# Error of the multistate split-operator method

## Premises

A nuclear coordinate $R$, with reduced mass $\mu$ and momentum $p=-i\hbar\partial$ (where $\partial=d/dR$), moves on a finite set of coupled diabatic electronic states. The Hamiltonian is $H=T+V$. The kinetic energy $T=p^2/2\mu$ is proportional to the unit matrix in the electronic indices, and $V(R)$ is a smooth, time-independent Hermitian matrix. Primes denote derivatives with respect to $R$, $\{X,Y\}=XY+YX$, and $\|X\|$ is the operator norm.

One split-operator step of length $\Delta t>0$ is

$$U(\tau)=e^{-i\tau T/2}\,e^{-i\tau V}\,e^{-i\tau T/2},\qquad \tau=\frac{\Delta t}{\hbar},\tag{1}$$

and $N$ steps cover the time $t=N\Delta t$. In statements 1 to 4, $T$ and $V$ are Hermitian matrices on a finite grid or basis. In statement 5 they are operators acting on smooth wave functions.

## Statements

**1. Unitarity and reversibility.** For every step length, $U(-\tau)=U(\tau)^\dagger=U(\tau)^{-1}$.

**2. Global second order.** For every step length,

$$\left\|U^N-e^{-iHt/\hbar}\right\|\le\frac{t\,\Delta t^2}{\hbar^3}\left(\frac{\|[T,[T,V]]\|}{24}+\frac{\|[V,[V,T]]\|}{12}\right).\tag{2}$$

**3. Effective Hamiltonian.** If $\tau(\|T\|+\|V\|)<1$, then $U=e^{-iH_{\rm eff}\Delta t/\hbar}$, where $H_{\rm eff}$ is Hermitian, even in $\tau$, and

$$H_{\rm eff}=H+\tau^2H_2+O(\tau^4),\qquad H_2=\frac{[T,[T,V]]}{24}-\frac{[V,[V,T]]}{12}.\tag{3}$$

**4. The error that accumulates.** Under the same condition,

$$U^N=e^{S}\,e^{-i(H+W)t/\hbar}\,e^{-S}+O(t\,\Delta t^4),\qquad S=-\frac{\tau^2}{12}[T,V],\qquad W=-\frac{\tau^2}{24}[T,[T,V]].\tag{4}$$

A nondegenerate eigenvalue of $H$ is shifted by $\delta E=\langle W\rangle+O(\tau^4)$, the expectation value being taken in its eigenstate.

**5. Matrix potentials.** With $K=[V,V']$,

$$\tau^2H_2=\Delta t^2\left(\frac{V'^2}{12\mu}-\frac{i\{K,p\}}{24\hbar\mu}-\frac{pV''p}{24\mu^2}+\frac{\hbar^2V''''}{96\mu^2}\right).\tag{5}$$

The first two terms come from $[V,[V,T]]$, which therefore contains the momentum wherever $V$ and $V'$ do not commute.

## Proofs

### Unitarity and reversibility

Each factor in (1) is the exponential of an anti-Hermitian matrix, so each factor and their product are unitary. Taking the adjoint reverses the order of the factors and changes the sign of $\tau$. The order is symmetric, so $U(\tau)^\dagger=U(-\tau)$. Thus the norm is conserved, and a step of $-\Delta t$ undoes a step of $\Delta t$.

### Error of one step

Put $A=-iT$ and $B=-iV$, so that $U(s)=e^{sA/2}e^{sB}e^{sA/2}$. The propagator of $H$ is $U_0(s)=e^{s(A+B)}$. Differentiating the three factors of $U$ and subtracting $(A+B)U$ gives

$$\frac{dU}{ds}-(A+B)U=e^{sA/2}\,G(s)\,e^{sB}e^{sA/2},$$

$$G(s)=\tfrac12\left(e^{sB}Ae^{-sB}-A\right)-\left(e^{-sA/2}Be^{sA/2}-B\right).$$

Multiply by $U_0(\tau-s)$ from the left. The left side becomes the derivative of $U_0(\tau-s)U(s)$ with respect to $s$, and integration from $0$ to $\tau$ yields

$$U(\tau)-U_0(\tau)=\int_0^\tau U_0(\tau-s)\,e^{sA/2}\,G(s)\,e^{sB}e^{sA/2}\,ds.\tag{6}$$

The derivative of $e^{sX}Ye^{-sX}$ is $e^{sX}[X,Y]e^{-sX}$. At $s=0$, therefore, $G=0$ and $dG/ds=\tfrac12[B,A]+\tfrac12[A,B]=0$. For any $s$,

$$\frac{d^2G}{ds^2}=\tfrac12\,e^{sB}[B,[B,A]]e^{-sB}-\tfrac14\,e^{-sA/2}[A,[A,B]]e^{sA/2}.\tag{7}$$

Unitary factors do not change a norm, so Taylor's theorem with integral remainder gives

$$\|G(s)\|\le\frac{s^2}{2}\left(\tfrac12\|[V,[V,T]]\|+\tfrac14\|[T,[T,V]]\|\right).$$

Insert this in (6) and use $\int_0^\tau (s^2/2)\,ds=\tau^3/6$:

$$\|U-U_0\|\le\tau^3\left(\frac{\|[T,[T,V]]\|}{24}+\frac{\|[V,[V,T]]\|}{12}\right).\tag{8}$$

### Error of many steps

The difference after $N$ steps is the telescoping sum

$$U^N-U_0^N=\sum_{k=0}^{N-1}U^k\,(U-U_0)\,U_0^{N-1-k}.$$

By unitarity each term has the norm $\|U-U_0\|$. The total is at most $N$ times (8), and $N\tau^3=t\,\Delta t^2/\hbar^3$. This proves (2).

### Effective Hamiltonian

To leading order in $\tau$, the exponentials in (6) and (7) equal the unit matrix. Each double commutator of $A$ and $B$ carries the factor $(-i)^3=i$, so

$$U-U_0=\tau^3\left(\frac{[B,[B,A]]}{12}-\frac{[A,[A,B]]}{24}\right)+O(\tau^4)=-i\tau^3H_2+O(\tau^4).\tag{9}$$

For Hermitian $X$ one has $\|e^{-iX}-1\|\le\|X\|$. Applied to the three factors of (1), this gives $\|U-1\|\le\tau(\|T\|+\|V\|)<1$. The series

$$L(\tau)=\ln U=\sum_{k=1}^\infty\frac{(-1)^{k+1}}{k}(U-1)^k$$

then converges and is analytic in $\tau$. It is the principal logarithm of a unitary matrix and hence anti-Hermitian. Statement 1 gives $L(-\tau)=-L(\tau)$.

The same series for $U_0$ sums to $-i\tau H$. Both $U-1$ and $U_0-1$ are of order $\tau$, and they differ at order $\tau^3$. The terms with $k\ge2$ of the two series therefore differ by $O(\tau^4)$, and (9) gives

$$L=-i\tau H-i\tau^3H_2+O(\tau^4).$$

Since $L$ is odd, it has no $\tau^4$ term, and the remainder is $O(\tau^5)$. Setting $H_{\rm eff}=iL/\tau$ proves (3). Because $U$ commutes with $H_{\rm eff}$, the steps conserve $\langle H_{\rm eff}\rangle$.

### The error that accumulates

From $H=T+V$ follows $[H,[T,V]]=[T,[T,V]]-[V,[V,T]]$. Eliminating $[V,[V,T]]$ from (3) gives

$$\tau^2H_2=\frac{\tau^2}{12}[H,[T,V]]-\frac{\tau^2}{24}[T,[T,V]]=[S,H]+W.$$

The commutator of two Hermitian matrices is anti-Hermitian, so $e^S$ is unitary. Both $S$ and $W$ are of order $\tau^2$, and hence

$$e^S(H+W)e^{-S}=H+W+[S,H]+O(\tau^4)=H_{\rm eff}+O(\tau^4).$$

For Hermitian $X$ and $Y$, the integration that led to (6) gives $\|e^{-iXt/\hbar}-e^{-iYt/\hbar}\|\le t\|X-Y\|/\hbar$. Applied to $H_{\rm eff}$ and $e^S(H+W)e^{-S}$, this proves (4).

The two outer factors in (4) change the propagator by at most $2\|S\|$, whatever the value of $N$. The second-order error that grows with time is thus generated by $W$. A unitary transformation preserves eigenvalues, so first-order perturbation theory for $H+W$ gives the stated shift $\delta E$.

### Commutators for a matrix potential

For any matrix function $M(R)$, the product rule gives $[\partial,M]=M'$ and hence $[\partial^2,M]=\{M',\partial\}$. With $T=-\hbar^2\partial^2/2\mu$,

$$[V,T]=\frac{\hbar^2}{2\mu}\{V',\partial\}.$$

Keeping the order of the matrices, $[V,V'\partial]=K\partial-V'^2$ and $[V,\partial V']=\partial K-V'^2$, where $\partial$ acts on everything to its right. Since $\partial=ip/\hbar$,

$$[V,[V,T]]=\frac{\hbar^2}{2\mu}\{K,\partial\}-\frac{\hbar^2}{\mu}V'^2=-\frac{\hbar^2}{\mu}V'^2+\frac{i\hbar}{2\mu}\{K,p\}.\tag{10}$$

Applying the product rule twice gives

$$[T,[T,V]]=\frac{\hbar^4}{4\mu^2}\{\{V'',\partial\},\partial\}=-\frac{\hbar^2}{\mu^2}\,pV''p+\frac{\hbar^4}{4\mu^2}V''''.\tag{11}$$

Substituting (10) and (11) in (3) proves (5).

The matrix $K$ is fixed by the non-adiabatic couplings and the adiabatic energy gaps. Let $V$ be real, with nondegenerate eigenvalues $\epsilon_a(R)$ and real orthonormal eigenvectors $\phi_a(R)$, and define $d_{ab}=\phi_a^{\mathsf T}\phi_b'$. Differentiating $V\phi_b=\epsilon_b\phi_b$ gives $\phi_a^{\mathsf T}V'\phi_b=(\epsilon_b-\epsilon_a)d_{ab}$ for $a\ne b$. In the adiabatic basis, therefore,

$$K_{ab}=(\epsilon_a-\epsilon_b)\,\phi_a^{\mathsf T}V'\phi_b=-(\epsilon_a-\epsilon_b)^2d_{ab}.$$

The momentum term of (10) is present wherever a non-adiabatic coupling is nonzero, and it vanishes for a single surface.

## Illustration: predissociation in a model of NaI

The model has a covalent state 1 and an ionic state 2:

$$V=\begin{pmatrix}w&c\\c&w+g\end{pmatrix},\qquad w=w_0e^{-(R-R_0)/b},\qquad g=D-\frac{\kappa}{R},\qquad\kappa=\frac{e^2}{4\pi\varepsilon_0}.$$

The assumed parameters are $w_0$ = 0.7 eV, $R_0$ = 2.7 Å, $b$ = 0.35 Å, $D$ = 2.0 eV and $c$ = 0.05 eV, with an assumed total energy $E$ = 0.7 eV. The results below belong to this model. Atomic masses of 22.99 amu and 126.9 amu give $\mu$ = 19.5 amu. The propagation covers $t$ = 10 ps in steps of $\Delta t$ = 0.02 fs.

**Grid.** The grid starts at an assumed 1.8 Å, where both diabatic curves lie above $E$. Its assumed kinetic cutoff $\|T\|$ = 10 eV exceeds the kinetic energy at the ionic minimum, 3.33 eV. The grid is taken to contain and resolve the wave function throughout the time $t$, so that (10) and (11) represent its commutators. No diagonal element of $V$ on the grid exceeds in magnitude the value of $w$ at the inner edge, 9.16 eV, and adding $c$ to this bounds $\|V\|$. Then $\tau(\|T\|+\|V\|)$ is at most 0.58, which meets the condition of statement 3.

**The crossing.** The diabatic curves cross at $R_x=\kappa/D$ = 7.20 Å. There $g'=D^2/\kappa$ = 0.278 eV/Å, and the speed is $v_x=\sqrt{2[E-w(R_x)]/\mu}$ = 2630 m/s. The model has $K=icg'\sigma_y$, with $\sigma_y$ the Pauli matrix. With $p$ replaced by $\mu v_x$, the momentum term of (5) becomes $\sigma_y$ times

$$\frac{\Delta t^2\,c\,g'v_x}{12\hbar},$$

which is 1.85 × 10⁻⁸ eV. This is 14.5 times the ionic element of the first term of (5), $\Delta t^2(w'+g')^2/12\mu$ = 1.28 × 10⁻⁹ eV.

**The orbit.** The upper adiabatic surface is

$$\epsilon_+=w+\tfrac12g+\tfrac12\sqrt{g^2+4c^2}.$$

Classical motion on it has the speed $v=\sqrt{2(E-\epsilon_+)/\mu}$ and the turning points $R_1$ = 2.70 Å and $R_2$ = 11.0 Å. The period is $t_p=2\int_{R_1}^{R_2}dR/v$ = 1.06 ps.

The Landau–Zener formula, for a linear crossing passed at the constant speed $v_x$, gives the probability of leaving this surface in one passage as $P=\exp(-2\pi c^2/\hbar v_xg')$ = 0.0383. With two passages per period, treated as independent, a fraction $(1-P)^{2t/t_p}$ = 0.48 stays on the upper surface throughout.

**The accumulated error.** Assume that a level at energy $E$ lies wholly on the upper surface, with no amplitude on the lower one. Treat it as an eigenstate, and evaluate $\langle W\rangle$ in the classical limit, as a time average over this orbit. In that limit $p$ becomes $\mu v$ and the $V''''$ term of (11), which carries two more powers of $\hbar$, drops out. Then $W$ becomes $\Delta t^2v^2Q/24$, with

$$Q=\phi_+^{\mathsf T}V''\phi_+=w''+\frac12\left(1+\frac{g}{\sqrt{g^2+4c^2}}\right)g'',$$

where the factor multiplying $g''$ is the ionic weight of the upper state. The time average uses $dt=dR/v$:

$$\delta E=\frac{\Delta t^2}{12\,t_p}\int_{R_1}^{R_2}v\,Q\,dR.$$

In this upper-surface estimate, the level is raised by $\delta E$ = 1.01 × 10⁻⁹ eV. After 10 ps its amplitude carries a phase error of magnitude $t\,\delta E/\hbar$ = 1.53 × 10⁻⁵ rad. The estimated phase error scales as $\Delta t^2$ and equals 0.00001 rad at a step of 0.016 fs.

The plot below shows $\Delta t^2vQ/12t_p$ between the turning points, for $E$ = 0.7 eV and $\Delta t$ = 0.02 fs; the signed area under the curve is $\delta E$. The shift comes mainly from the repulsive wall just outside $R_1$, where the curvature $w''$ is large and positive. Beyond the crossing at $R_x$ = 7.20 Å the upper state is mostly ionic, and the negative Coulomb curvature $g''$ cancels a small part of that contribution.

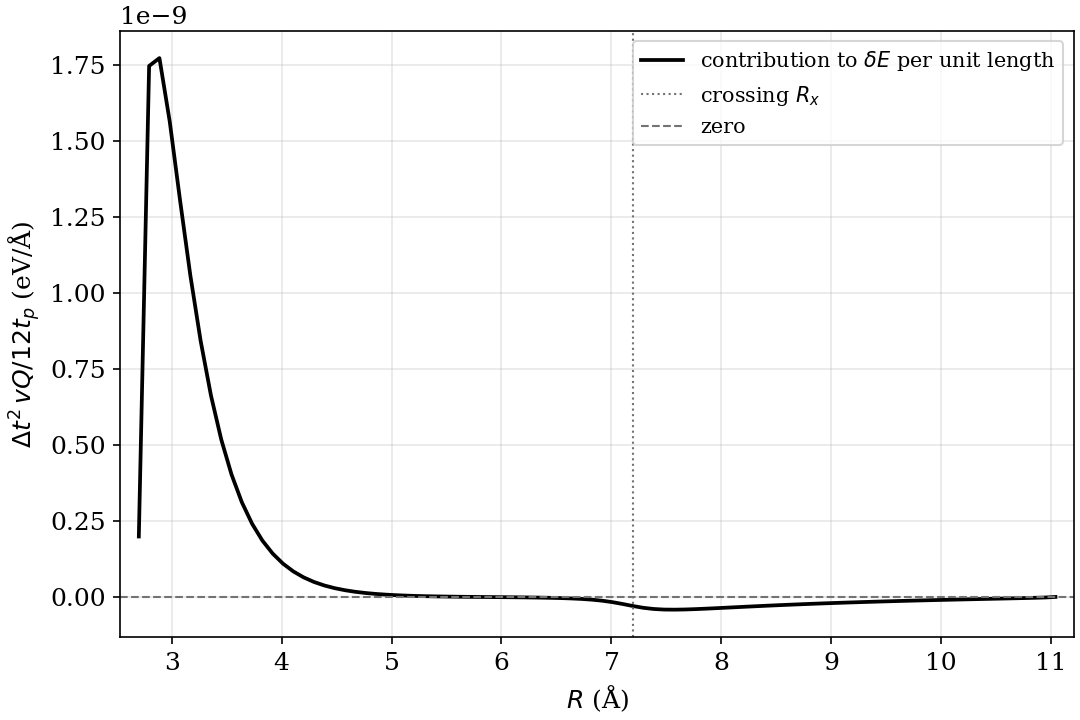

